Why does self-scattering give the right free-flight times when the random flight time never sees λ(k)?

I am writing a Monte Carlo solver for holes in germanium at 77 K. The hole drifts in the field, so its wave vector k(t) and its total scattering rate λ(k(t)) change during the flight. The collision time should have the density

p(t) = λ(k(t)) exp(−∫₀ᵗ λ(k(t′)) dt′).

The recipe I was given adds a fictitious "null" process that brings the total rate up to a constant Γ. I then draw t = −ln(r)/Γ and accept a real collision with probability λ/Γ. But −ln(r)/Γ is an exponential variable with rate Γ, whatever λ does. How can p(t) come out of that, and is it exact or an approximation for large Γ? A case small enough to solve by hand would help me most.

ANSWER

It is exact for every finite Γ that is at least as large as λ(k) at all k reached in the flight. The point to watch is what "flight time" means. The number −ln(r)/Γ is the time to the next proposed event. The time to the next real collision is the sum of all such intervals up to the first accepted proposal, and this sum has the density p(t).

The rule in full

1. Draw r uniformly from (0, 1) and let the hole drift for a time −ln(r)/Γ.
2. Evaluate λ at the wave vector reached at the end of that interval.
3. With probability λ/Γ the event is a real collision. Use a new, independent random number for this decision.
4. Otherwise the event is null: k stays as it is, the clock keeps running, and you go back to step 1.

The smallest model

If λ had one constant value, k would play no part. So take two values, with one switch between them.

The model hole sits in a single parabolic band with an assumed effective mass of 0.3 free-electron masses. It starts at k = 0 at t = 0 in a field F = 3000 V/cm. Between collisions ħk = qFt, with q the elementary charge, and the kinetic energy is (qFt)²/(2m).

For the optical phonon energy ħω I use the compiled TO wavenumber of germanium, 300.9 cm⁻¹ (300 K, Ioffe Institute), and keep it unchanged at 77 K as a premise of the model. This gives ħω = 37.3 meV and a Bose occupation N = 1/(exp(ħω/k_BT) − 1) = 0.00363.

The hole has three real processes:

• acoustic scattering, with an assumed constant rate A = 0.2 ps⁻¹
• phonon absorption, with rate BN
• phonon emission, with rate B(N + 1), once the kinetic energy has reached ħω

The coupling rate B = 2 ps⁻¹ is also assumed, and is taken as independent of energy. The threshold is reached at

τ = √(2mħω)/(qF) = 1.19 ps.

The total rate is therefore

λ₁ = A + BN = 0.207 ps⁻¹ for t < τ,
λ₂ = A + B(2N + 1) = 2.21 ps⁻¹ for t > τ.

I choose Γ = 2.5 ps⁻¹, which lies above both.

One flight by hand

Let the first random number be r = 0.3. The first interval is −ln(r)/Γ = 0.482 ps, which ends before τ. The acceptance probability is λ₁/Γ = 0.0829. The decision number 0.6 is larger, so the event is null.

The hole drifts on from where it is. With r = 0.1 the next interval is 0.921 ps, and the clock reads 1.40 ps, which is past τ. Now the acceptance probability is λ₂/Γ = 0.886. The decision number 0.4 is smaller, so the collision is real. The free-flight time of this hole is 1.40 ps, the sum of both intervals.

Solving the model

Consider a history with null events at t₁ < t₂ < … < tₙ and a real collision at t. Each of the n + 1 intervals contributes a density Γ exp(−Γ × interval), and the exponentials multiply to exp(−Γt). A null event contributes 1 − λ/Γ, the real one λ/Γ. The factors of Γ combine, so that each null event carries the weight Γ − λ and the real one the weight λ.

Case t < τ. All null events carry Γ − λ₁. The ordered times t₁ < … < tₙ fill a volume tⁿ/n!. Summing over n,

p(t) = λ₁ exp(−Γt) Σₙ [(Γ − λ₁)t]ⁿ/n!
     = λ₁ exp(−Γt) exp[(Γ − λ₁)t]
     = λ₁ exp(−λ₁t).

Case t > τ. Let j null events fall before τ and l after it. Their ordered times fill the volume (τʲ/j!) × ((t − τ)ˡ/l!). The double sum over j and l factorises into two exponentials:

p(t) = λ₂ exp(−Γt) exp[(Γ − λ₁)τ] exp[(Γ − λ₂)(t − τ)]
     = λ₂ exp[−λ₁τ − λ₂(t − τ)].

Γ has cancelled in both cases. The exponents are −∫₀ᵗ λ dt′ for this two-step rate, so this is the density you asked for.

The sum in numbers

Take t = 1.5 ps, which lies past the threshold. Define

S = (Γ − λ₁)τ + (Γ − λ₂)(t − τ) = 2.82.

By the binomial theorem, all histories with n = j + l null events together contribute λ₂ exp(−Γt) Sⁿ/n! to the density:

n = 0:  0.05208 ps⁻¹
n = 1:  0.1466 ps⁻¹
n = 2:  0.2064 ps⁻¹
n = 3:  0.1937 ps⁻¹
sum of n = 0 to 9:  0.8689 ps⁻¹
closed form p(t):  0.8695 ps⁻¹

The n = 0 line is the contribution of flights whose first proposal falls at t and is accepted. The histories with null events supply the rest.

The general statement

Let λ(t) stand for λ(k(t)) along the collision-free trajectory, with 0 ≤ λ(t) ≤ Γ, and let

Λ(t) = ∫₀ᵗ λ(t′) dt′.

The histories with n null events contribute

λ(t) exp(−Γt) ∫ (Γ − λ(t₁)) … (Γ − λ(tₙ)) dt₁ … dtₙ,

taken over 0 < t₁ < … < tₙ < t. The integrand is symmetric in its n times, so the ordered region gives 1/n! of the integral over the full cube. That integral is [Γt − Λ(t)]ⁿ. Hence

p(t) = λ(t) exp(−Γt) Σₙ [Γt − Λ(t)]ⁿ/n! = λ(t) exp[−Λ(t)].

In the model, Λ(t) = λ₁t before τ and λ₁τ + λ₂(t − τ) after it. Inserting these returns the two results found by counting. If Λ(t) grows without bound, p integrates to 1 and every flight ends in a real collision with probability 1. The model satisfies this because λ₂ > 0.

The probability that no real collision has occurred by time t, exp[−Λ(t)], is plotted for the model with F = 3000 V/cm and Γ = 2.5 ps⁻¹, together with the parts of it that come from histories with at most 0, 1 and 3 null events. Without null events only the exponential exp(−Γt) of the first proposal is left. Histories with more null events raise it towards the full curve, which bends down sharply at τ, where the real rate jumps.

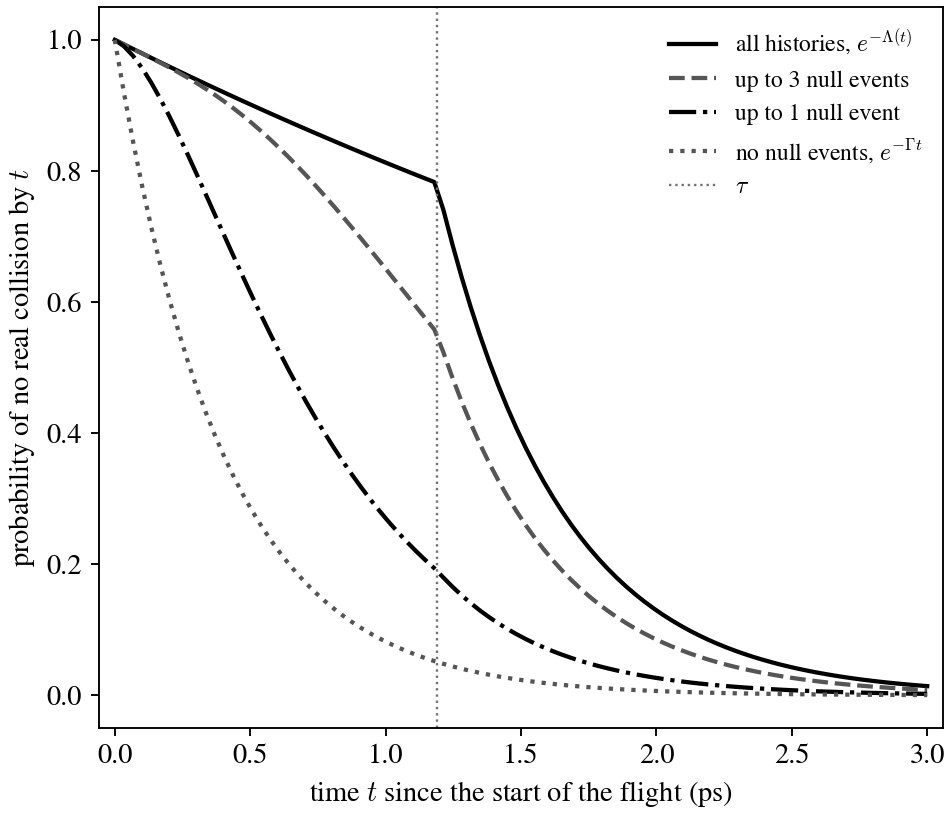

A check that does not count histories

You can also get the mean free-flight time straight from the rule. Past the threshold, let M₂ be the mean remaining time. One interval lasts 1/Γ on average, and with probability 1 − λ₂/Γ the hole has to try again:

M₂ = 1/Γ + (1 − λ₂/Γ)M₂, so M₂ = 1/λ₂.

Before the threshold, let M(s) be the mean remaining time of a hole still in flight at time s. The next proposal comes either at some u < τ or after τ:

M(s) = 1/Γ + (Γ − λ₁) ∫ₛ^τ exp[−Γ(u − s)] M(u) du + exp[−Γ(τ − s)] (1 − λ₂/Γ)/λ₂.

Differentiating with respect to s gives dM/ds = λ₁M − 1, and setting s = τ gives M(τ) = 1/λ₂. Γ drops out again. The solution at s = 0 is

⟨t⟩ = M(0) = [1 − exp(−λ₁τ)]/λ₁ + exp(−λ₁τ)/λ₂ = 1.41 ps.

The integral of t p(t) over all times gives the same expression.

What Γ does change

Γ sets the amount of work. For a real collision at t, the terms of the series are those of a Poisson distribution, so the mean number of null events before it is Γt − Λ(t). Averaged over p(t), Λ has mean 1, because p dt = exp(−Λ) dΛ. The mean number of null events per real collision is therefore

Γ⟨t⟩ − 1 = 2.52

in this model. It grows linearly with Γ while p(t) stays the same. So a larger Γ buys no accuracy, and the smallest allowed value, Γ = λ₂, needs the fewest proposals here.

What happens if Γ is too small

Suppose you set Γ = 1 ps⁻¹, which lies between λ₁ and λ₂. Past the threshold λ₂/Γ exceeds 1, and a comparison with a random number from (0, 1) accepts every proposal. The code then behaves as if the rate there were Γ instead of λ₂. Replacing λ₂ by Γ in the formula for ⟨t⟩ gives 1.84 ps instead of 1.41 ps. The program runs without complaint and the flights are too long, so test λ ≤ Γ at every proposal.

Choosing the mechanism

Once a collision is accepted, pick process i with probability λᵢ/λ at the current k. Its joint density with the collision time is then λᵢ(t) exp[−Λ(t)]. In the model, the fraction of free flights that end in phonon emission is

exp(−λ₁τ) B(N + 1)/λ₂ = 0.708.

The first factor is the probability of reaching the threshold without a real collision, and the second is the share of emission in λ₂. Null events enter neither factor.